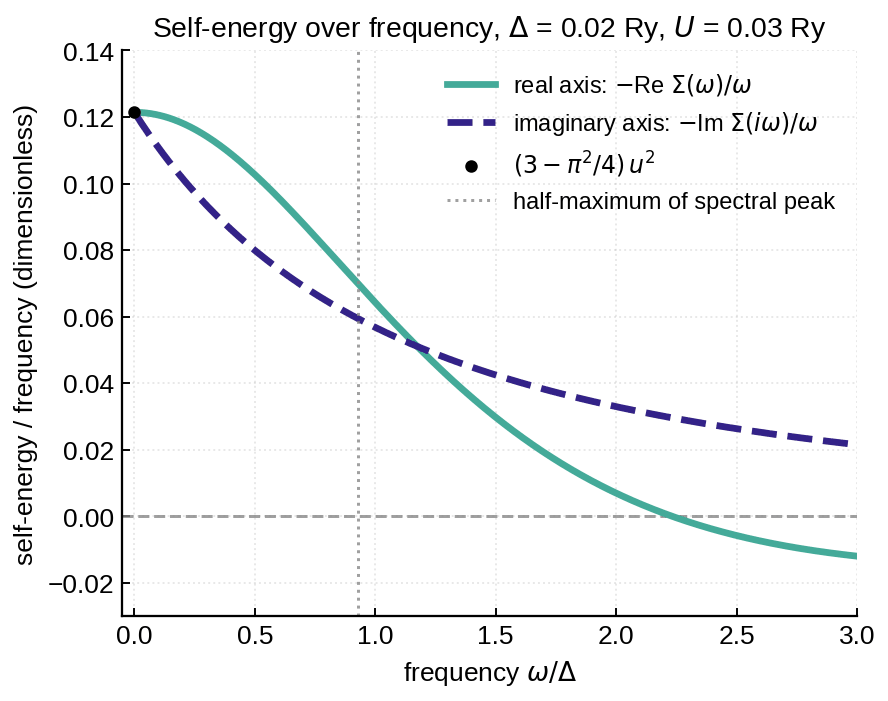

A plot of self-energy over frequency turns a low-frequency expansion into geometry: the linear coefficient becomes an intercept and the next one a slope. With both frequency axes in one frame, the slope of the imaginary-axis curve gives the damping of real-frequency excitations, without an analytic continuation of the whole function.

The example is a particle-hole symmetric Anderson impurity in a flat, very wide band at zero temperature, with the self-energy $\Sigma$ taken to second order in the repulsion $U$. The hybridization width $\Delta$ is the half-width of the non-interacting level, and $u=U/(\pi\Delta)$.

**1. Read the intercept.** Both curves start at the black dot. Its height $a\approx0.121$ fixes the quasiparticle weight through $1/Z=1+a$. Either axis serves for this, provided you can get close enough to zero.

**2. Compare the departures.** Follow the two curves away from the dot. The teal one leaves horizontally, while the dashed one drops at once with a finite slope. One expansion in the upper half-plane produces both shapes:

$$\Sigma(z)\approx -a\,z-\frac{i s}{\Delta}\,z^2 .$$

On the imaginary axis, $z=i\omega$ with $\omega>0$, this gives

$$-\frac{\mathrm{Im}\,\Sigma(i\omega)}{\omega}\approx a-s\,\frac{\omega}{\Delta}.$$

On the real axis, $z=\omega$, the quadratic term is purely imaginary. It drops out of the teal curve and reappears as damping:

$$-\mathrm{Im}\,\Sigma(\omega)\approx s\,\frac{\omega^2}{\Delta}.$$

The initial steepness of the dashed curve is therefore the coefficient of a real-frequency damping that is not itself plotted.

**3. Extract the slope.** The dashed curve is convex, so a single chord underestimates $s$. Take two chords from the dot and extrapolate their slopes to zero length:

- The curve crosses the 0.10 grid line near $\omega/\Delta=0.22$, so the chord falls at $0.021/0.22\approx0.095$.
- At $\omega/\Delta=0.5$ the height is 0.080, so the chord falls at $0.041/0.5=0.082$.

A straight line through these two slopes reaches about 0.105 at zero frequency. The exact second-order coefficient is $u^2/2=0.114$; the remaining difference is within what reading by eye and a linear extrapolation allow.

**4. Turn it into damping.** At real frequency $\omega=0.1\Delta$, the graphical estimate gives

$$-\mathrm{Im}\,\Sigma\approx0.105\times(0.1)^2\Delta\approx0.001\Delta .$$

With $\Delta=0.02$ Ry this is about $2\times10^{-5}$ Ry. The direct real-axis evaluation gives $2.27\times10^{-5}$ Ry. This interaction damping adds to the hybridization width $\Delta$, which is present even at $U=0$.

**5. Use the teal curve for the spectral width.** The low-frequency propagator has the width parameter $Z\Delta\approx0.89\Delta$, but the dotted line marks the half-maximum of the full spectral peak farther out. To see why, read the teal height where it meets that line and call it $r$. Neglecting the small effect of damping on the width, the half-maximum condition is

$$\frac{\omega}{\Delta}(1+r)\approx1 .$$

Insert your reading and the line's position, 0.93: the product comes within about 1% of one. The peak is wider than $Z\Delta$ suggests because the teal curve has already fallen well below its intercept at the frequency where the width is measured.

The same distance from zero limits the quadratic damping law. At the dotted line, the exact coefficient would give $0.114\times0.93^2\Delta\approx0.099\Delta$, whereas the full second-order damping is about $0.07\Delta$. The dashed curve's initial slope describes low-energy damping; the half-width needs the real-axis self-energy at finite frequency.

**6. Form a ratio that does not contain $U$.** At second order, intercept and slope both scale as $u^2$, so

$$\frac{s}{a}=\frac{1/2}{3-\pi^2/4}\approx0.94 .$$

For this bath, the mass enhancement $1/Z-1$ thus fixes the low-frequency damping coefficient at this order, even if $U$ is unknown. A different bath changes the ratio, and higher orders in $U$ can do so too.